# Estimating a pure state from $N$ copies

## The problem

**Student:** Two Yb⁺ ions are prepared in the same unknown qubit state. I measure them and then name a state. The claim is that my best mean fidelity is $3/4$. But best over what, and mean over what?

**Lecturer:** We treat each ion as an ideal two-level system, labelled by its place in the trap, and solve the general problem. There are $N\ge1$ systems of known finite dimension $d\ge2$, in the product state $|\psi^N\rangle=|\psi\rangle^{\otimes N}$. The unit vector $|\psi\rangle$ is drawn from the Haar measure $\mathrm d\psi$, the probability measure on unit vectors that is unchanged by every unitary.

A measurement is a positive operator-valued measure (POVM): positive semidefinite operators $M_k$, called effects, that act on all $N$ systems together and satisfy $\sum_kM_k=\mathbb 1$. On outcome $k$ you guess a unit vector $|\phi_k\rangle$. Your score, the fidelity, is the squared overlap with the true state, so its mean is

$$F=\sum_k\int\mathrm d\psi\,\langle\psi^N|M_k|\psi^N\rangle\,|\langle\phi_k|\psi\rangle|^2.\tag{1}$$

For continuous outcomes the sum becomes an integral. We shall prove that the maximum over all measurements and guesses is

$$F_{\max}=\frac{N+1}{N+d}.\tag{2}$$

**Student:** You have left out ancillas, sequences of measurements and mixed guesses.

**Lecturer:** By Born's rule, a protocol with ancillas or several stages is still described by a POVM, with $k$ the full record, coin tosses included. A mixed guess $\sigma$, scored as $\langle\psi|\sigma|\psi\rangle$, earns the same as a random choice among its eigenvectors with the eigenvalues as probabilities. Equation (1) covers them all.

## First route: symmetry and one extra copy

**Student:** Then you have to search through infinitely many measurements.

**Lecturer:** One operator inequality handles them together. Write $\rho_\psi=|\psi\rangle\langle\psi|$, and let $P_n$ be the average of the $n!$ operators that permute $n$ systems. It projects onto the symmetric subspace. That subspace has one basis vector for each list of $d$ occupation numbers adding up to $n$, so its dimension is

$$D_n=\binom{n+d-1}{n}.$$

Now average $\rho_\psi^{\otimes n}$ over $\psi$. The result is supported on the symmetric subspace, and by Haar invariance it commutes with $U^{\otimes n}$ for every unitary $U$. The symmetric subspace carries an irreducible representation of the unitary group, so Schur's lemma makes the average a multiple of $P_n$. Its trace is 1, which fixes the multiple:

$$\int\mathrm d\psi\,\rho_\psi^{\otimes n}=\frac{P_n}{D_n}.\tag{3}$$

**Student:** Symmetric subspace? Have you just assumed that my ions are bosons?

**Lecturer:** No. The permutations exchange the internal states of labelled systems, and $|\psi^N\rangle$ is unchanged because its factors are equal.

Next, the score in (1) is the expectation value of $\rho_{\phi_k}$ in one more copy of $|\psi\rangle$. Nobody measures that copy; it lets us write the integrand as a single trace. Equation (3) with $n=N+1$ gives

$$F=\frac1{D_{N+1}}\sum_k\operatorname{tr}\big[(M_k\otimes\rho_{\phi_k})P_{N+1}\big].\tag{4}$$

**Student:** The unknown state has gone, but now there are $(N+1)!$ permutations.

**Lecturer:** Sort them by where they send the last system. Each is, in a unique way, a permutation of the first $N$ systems followed either by nothing or by the swap $S_j$ of system $j$ with system $N+1$. Hence

$$P_{N+1}=\frac1{N+1}\Big(\mathbb 1+\sum_{j=1}^NS_j\Big)(P_N\otimes\mathbb 1).$$

Multiply by $\rho_\phi$ on the last system and trace that system out. The identity term gives $\operatorname{tr}\rho_\phi=1$. In an orthonormal basis a swap is $\sum_{a,b}|a\rangle\langle b|\otimes|b\rangle\langle a|$, so it gives $\sum_{a,b}|a\rangle\langle a|\rho_\phi|b\rangle\langle b|$ acting on system $j$. That is $\rho_\phi$ on system $j$, which I write $\rho_\phi^{(j)}$. Therefore

$$\operatorname{tr}_{N+1}\big[(\mathbb 1\otimes\rho_\phi)P_{N+1}\big]=\frac{\mathbb 1+\hat n_\phi}{N+1}\,P_N,\qquad \hat n_\phi=\sum_{j=1}^N\rho_\phi^{(j)}.\tag{5}$$

The operator $\hat n_\phi$ counts the systems found in $|\phi\rangle$. It commutes with $P_N$, and as a sum of $N$ commuting projectors it has the eigenvalues $0,1,\dots,N$. So the operator in (5) is at most $P_N$. Since each $M_k$ is positive semidefinite and the effects add up to the identity,

$$F\le\frac1{D_{N+1}}\sum_k\operatorname{tr}(M_kP_N)=\frac{D_N}{D_{N+1}}=\frac{N+1}{N+d}.\tag{6}$$

**Student:** An upper bound is not a measurement. You replaced every eigenvalue by the largest, and that could cost something.

**Lecturer:** The eigenspace of $\hat n_\phi$ with eigenvalue $N$ is spanned by $|\phi^N\rangle$, and weight on any lower eigenvalue within the symmetric subspace lowers $F$. Equality therefore holds precisely when every $P_NM_kP_N$ is a nonnegative multiple of $\rho_{\phi_k}^{\otimes N}$. Call that the equality condition. To meet it, label the outcomes by the guesses themselves and take

$$M(\phi)\,\mathrm d\phi=D_N\,\rho_\phi^{\otimes N}\,\mathrm d\phi.\tag{7}$$

By (3) these effects integrate to $P_N$. Complete them with $\mathbb 1-P_N$, which has probability zero on our states and may be given any guess. The equality condition holds, so (2) is proved. This POVM is called covariant, because rotating the input by $U$ rotates the distribution of guesses by the same $U$.

Compared with qubits, systems of larger dimension need more copies for the same fidelity, as the plot of (2) against $N$ for four values of $d$ shows; only whole numbers $N$ have physical meaning. Every curve rises towards 1, with a shortfall of $(d-1)/(N+d)$. The horizontal line marks the $3/4$ of your two ions, which in dimension $d$ takes $N=3d-4$ copies.

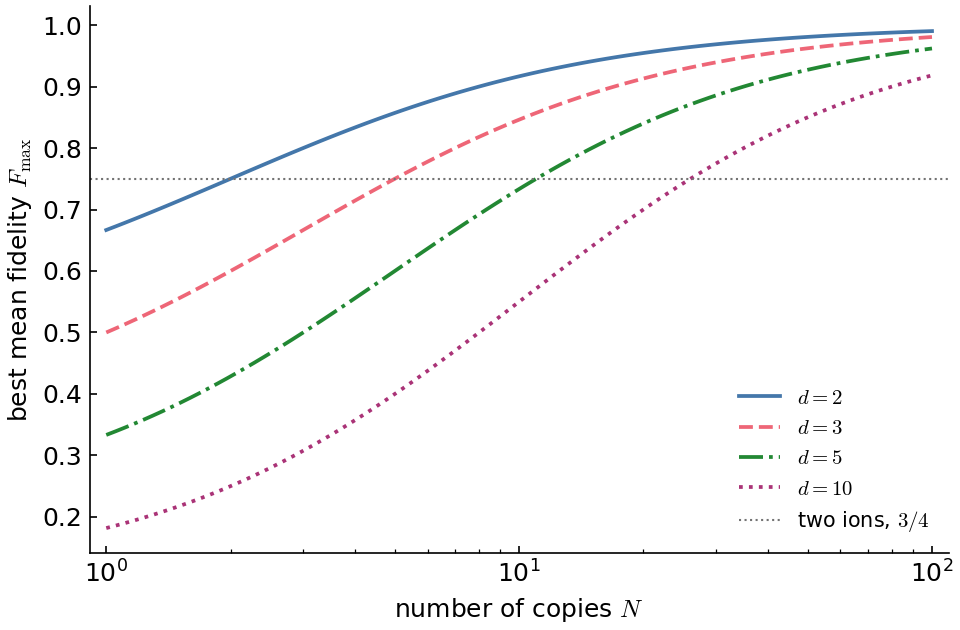

## Second route: Bayes' rule and a monotone likelihood

**Student:** All of that hangs on an irreducibility theorem and a copy that does not exist. Can you do it with ordinary probability?

**Lecturer:** Yes, and without any of (3) to (7). Fix one outcome of nonzero probability, or probability density, with effect $M$ and guess $|\phi\rangle$. Up to a global phase the true state is

$$|\psi\rangle=\sqrt x\,|\phi\rangle+\sqrt{1-x}\;e^{i\alpha}|v\rangle,$$

where $|v\rangle$ is a unit vector orthogonal to $|\phi\rangle$. The number $x$ is your score. We want its mean given the outcome, so we need its prior and the likelihood.

For the prior, normalise a vector of $d$ independent standard complex Gaussian components $z_i$. Their joint density is proportional to $\exp(-\sum_i|z_i|^2)$, which is unitarily invariant, so the result is Haar distributed. Put the first axis along $|\phi\rangle$. Then $A=|z_1|^2$ has density $e^{-A}$, and the sum $B$ of the other squared moduli has density $B^{d-2}e^{-B}/(d-2)!$. Substitute $A=xR$ and $B=(1-x)R$, with Jacobian $R$, and integrate over $R$:

$$w(x)=\frac{(1-x)^{d-2}}{(d-2)!}\int_0^\infty R^{d-1}e^{-R}\,\mathrm dR=(d-1)(1-x)^{d-2}.\tag{8}$$

The Gaussian is also invariant under unitaries that fix $|\phi\rangle$. We may therefore take $\alpha$ and $|v\rangle$ uniformly distributed, independent of each other and of $x$.

**Student:** But you know nothing about my measurement. The likelihood could be any function of $x$, as sharply peaked at $x=1$ as I like.

**Lecturer:** The number of copies limits it. Diagonalise the effect and absorb its nonnegative eigenvalues into the vectors, so that $M=\sum_a|\mu_a\rangle\langle\mu_a|$. Expand the $N$ factors of $|\psi^N\rangle$ and collect the terms that contain $|v\rangle$ a total of $m$ times:

$$\langle\mu_a|\psi^N\rangle=\sum_{m=0}^Nb_{am}(v)\,x^{(N-m)/2}(1-x)^{m/2}e^{im\alpha}.$$

The coefficients $b_{am}$ depend on neither $x$ nor $\alpha$. Take the squared modulus and average over $\alpha$, which removes all cross terms. Then sum over $a$ and average over $v$. The probability of the outcome at given $x$ is

$$g(x)=\sum_{m=0}^Nc_m\,x^{N-m}(1-x)^m=x^Nh(x),\qquad h(x)=\sum_{m=0}^Nc_m\Big(\frac{1-x}x\Big)^m.\tag{9}$$

Here $c_m$ is the average of $\sum_a|b_{am}|^2$, so $c_m\ge0$. As $(1-x)/x$ decreases on $0<x\le1$, the function $h$ is nonincreasing. Your likelihood is $x^N$ times a factor that cannot favour larger $x$.

**Student:** That suggests $x^N$ is the best likelihood. It does not yet prove it.

**Lecturer:** First work out what $x^N$ gives. The beta integral $\int_0^1x^a(1-x)^b\,\mathrm dx=a!\,b!/(a+b+1)!$, for nonnegative integers $a$ and $b$, yields

$$I_N=\int_0^1w(x)\,x^N\,\mathrm dx=\frac{N!\,(d-1)!}{(N+d-1)!}.$$

For constant $h$, Bayes' rule gives the posterior density $q(x)=w(x)x^N/I_N$. Writing $E_q$ for an average over it,

$$E_q[x]=\frac{I_{N+1}}{I_N}=\frac{N+1}{N+d}.\tag{10}$$

For general $h$ the posterior is proportional to $qh$, and the mean score is $E_q[xh]/E_q[h]$. Draw $x$ and $y$ independently from $q$. Multiplying out the product on the right shows that

$$E_q[xh]-E_q[x]\,E_q[h]=\tfrac12E_q\big[(x-y)\big(h(x)-h(y)\big)\big]\le0.\tag{11}$$

The inequality holds because $h(x)-h(y)$ cannot be positive when $x-y$ is positive, nor negative when it is negative.

**Student:** Your $h$ can diverge at $x=0$. Do those averages exist?

**Lecturer:** They do, because $qh=wg/I_N$ is a polynomial. Divide (11) by $E_q[h]$, which is positive for an outcome that occurs. The mean score given that outcome is at most $(N+1)/(N+d)$. This holds for every outcome, so it holds for their average $F$.

**Student:** And to attain the bound you will borrow (7), whose completeness came from Schur's lemma. Then the routes are not independent.

**Lecturer:** We prove completeness afresh. Define

$$K=\frac1{I_N}\int\mathrm d\phi\,\rho_\phi^{\otimes N}.$$

For a fixed unit vector $|\psi\rangle$, the squared overlap with a Haar-random $|\phi\rangle$ has the density (8), so $\langle\psi^N|K|\psi^N\rangle=1$. By homogeneity, $\langle z^N|(K-\mathbb 1)|z^N\rangle=0$ for every vector $z$, normalised or not. The left side is a polynomial in the components of $z$ and their complex conjugates. Such a polynomial has zero coefficients if it vanishes everywhere, so we may replace the conjugates by those of an independent vector $u$:

$$\langle u^N|(K-\mathbb 1)|z^N\rangle=0\quad\text{for all }u,z.$$

The range of the Hermitian operator $K$ lies in the span of the vectors $|z^N\rangle$, and on that span it has the matrix elements of the identity. It is therefore the projector onto the span. The effects $\rho_\phi^{\otimes N}\,\mathrm d\phi/I_N$, together with $\mathbb 1-K$, form a POVM, and the last effect has probability zero. The others have likelihoods proportional to $x^N$, so $h$ is constant and (10) is attained. That proves (2) a second time.

The span has dimension $\operatorname{tr}K=1/I_N$, which equals $D_N$. The first route obtained this number by counting, and the second has obtained it from an integral.

## The two ions

**Student:** For qubits, then, I get the Massar–Popescu value $(N+1)/(N+2)$: $2/3$ for one ion and $3/4$ for two. But your measurement has a continuum of outcomes, and two ions have a four-dimensional state space. Can a projective measurement do it?

**Lecturer:** Four outcomes suffice. With $\omega=e^{2\pi i/3}$, choose the guesses

$$|\phi_0\rangle=|0\rangle,\qquad|\phi_k\rangle=\frac i{\sqrt3}\big(|0\rangle+\sqrt2\,\omega^k|1\rangle\big),\quad k=1,2,3.$$

Any two different ones have $\langle\phi_k|\phi_l\rangle=\pm i/\sqrt3$. Their squared overlaps are all $1/3$, so their Bloch vectors form a regular tetrahedron. Using the singlet $|\Psi^-\rangle=(|01\rangle-|10\rangle)/\sqrt2$, define

$$|\Phi_k\rangle=\frac{\sqrt3}2\,|\phi_k\rangle|\phi_k\rangle+\frac12\,|\Psi^-\rangle,\quad k=0,1,2,3.$$

The singlet is orthogonal to every symmetric state. Each $|\Phi_k\rangle$ thus has unit norm, and different ones have the overlap $\frac34(-\frac13)+\frac14=0$. Measure in this basis. Outcome $k$ has probability $\frac34x^2$, with $x=|\langle\phi_k|\psi\rangle|^2$. For $d=2$ the prior (8) is uniform, so

$$F=4\cdot\frac34\int_0^1x^3\,\mathrm dx=\frac34.$$

**Student:** The ions are in a product state. Why should I need an entangled basis? I would measure the first along the third Bloch axis and the second along the first axis.

**Lecturer:** Let $\mathbf r$ be the true Bloch vector, uniform on the unit sphere. Your results $s,t=\pm1$ have probability $(1+sr_3)(1+tr_1)/4$. The first and third moments of $\mathbf r$ vanish, and the mean of $r_ir_j$ is $\delta_{ij}/3$, so the posterior mean of $\mathbf r$ is $(t,0,s)/3$. A guess with unit Bloch vector $\mathbf m$ scores $(1+\mathbf m\cdot\mathbf r)/2$, and the best choice points along that posterior mean. You get

$$F=\frac12+\frac{\sqrt2}6.$$

That is 0.736, above the 0.667 of one ion and below the 0.750 of the collective measurement.

**Student:** Beating one strategy proves little. I could choose the second axis after seeing the first result.

**Lecturer:** Take any protocol with finitely many outcomes in which each step acts on one ion and its own ancillas, the two sides share no entanglement at the start, and only classical communication passes between them. Its effects on the ions are sums of terms $|a\rangle\langle a|\otimes|b\rangle\langle b|$, with nonzero vectors $|a\rangle$ and $|b\rangle$. All terms are positive semidefinite, so the equality condition requires $P_2|a\rangle|b\rangle$ to be proportional to $|\phi\rangle|\phi\rangle$ for each of them, where $|\phi\rangle$ is the guess for that effect.

Give components the index 0 along $|\phi\rangle$ and 1 orthogonal to it. The requirement reads $a_1b_1=0$ and $a_0b_1+a_1b_0=0$, which for nonzero vectors forces $a_1=b_1=0$. Every term is then a multiple of $\rho_\phi^{\otimes2}$ and annihilates the singlet. Such effects cannot add up to the identity, so each protocol of this kind falls short of $3/4$.

## What each route assumes

**Student:** So what did I have to believe in order to get (2)?

**Lecturer:** Both routes share four premises. The input consists of $N$ identical pure copies in a product state, with $d$ finite and known. The prior is the Haar measure. The score is the squared overlap. Every POVM on the $N$ systems is allowed and is carried out without error.

The first route adds no physical premise. Its mathematical inputs are the irreducibility of the symmetric subspace and Schur's lemma. It uses the Haar prior through (3), for $N$ and $N+1$ copies. It also uses the linearity of the score in $\rho_\psi$, which lets one extra copy represent it. In return it gives the equality condition as a statement about operators, and that settled your separate measurements.

The second route needs no irreducibility theorem. It uses the prior through the density (8) and the independent uniform phase $\alpha$. It uses the pure copies through amplitudes that are homogeneous polynomials of degree $N$, and the positivity of the effects through $c_m\ge0$. Its bound needs the score to be nondecreasing in $x$, without needing it to be linear.

**Student:** Does that weaker requirement buy anything?

**Lecturer:** Keep the guesses pure and score them by any bounded nondecreasing function $f(x)$. Inequality (11) holds with $f(x)-f(y)$ in place of $x-y$, so the same measurement is optimal and the best mean score is $E_q[f]$. For the two ions $q(x)=3x^2$. Taking a step function for $f$, the greatest probability of reaching a fidelity of at least $x_0$ is $1-x_0^3$. For $x_0$ = 0.9 it is 0.271.

**Student:** Could I beat (2) by discarding the runs with unpromising outcomes?

**Lecturer:** No. The second route bounds the mean score of each outcome separately, so it bounds any selection of outcomes. The first agrees: outcome $k$ has probability $\operatorname{tr}(M_kP_N)/D_N$ and contributes at most $\operatorname{tr}(M_kP_N)/D_{N+1}$ to $F$, and the ratio is again (2).

**Student:** Then my last objection is the prior. Whoever prepares the ions need not choose at random.

**Lecturer:** The prior is a real premise. If you know that the state is either $|0\rangle$ or $|1\rangle$, measuring one ion in that basis gives fidelity 1. But for any fixed $|\psi\rangle$, the covariant measurement has the mean fidelity

$$\frac1{I_N}\int\mathrm d\phi\,|\langle\phi|\psi\rangle|^{2N+2}=\frac{I_{N+1}}{I_N}=\frac{N+1}{N+d}.$$

No strategy has a worst case above its own Haar average, and that average is bounded by (2). So $(N+1)/(N+d)$ is also the largest mean fidelity that you can guarantee for every pure input state. For your two ions, that guarantee is $3/4$.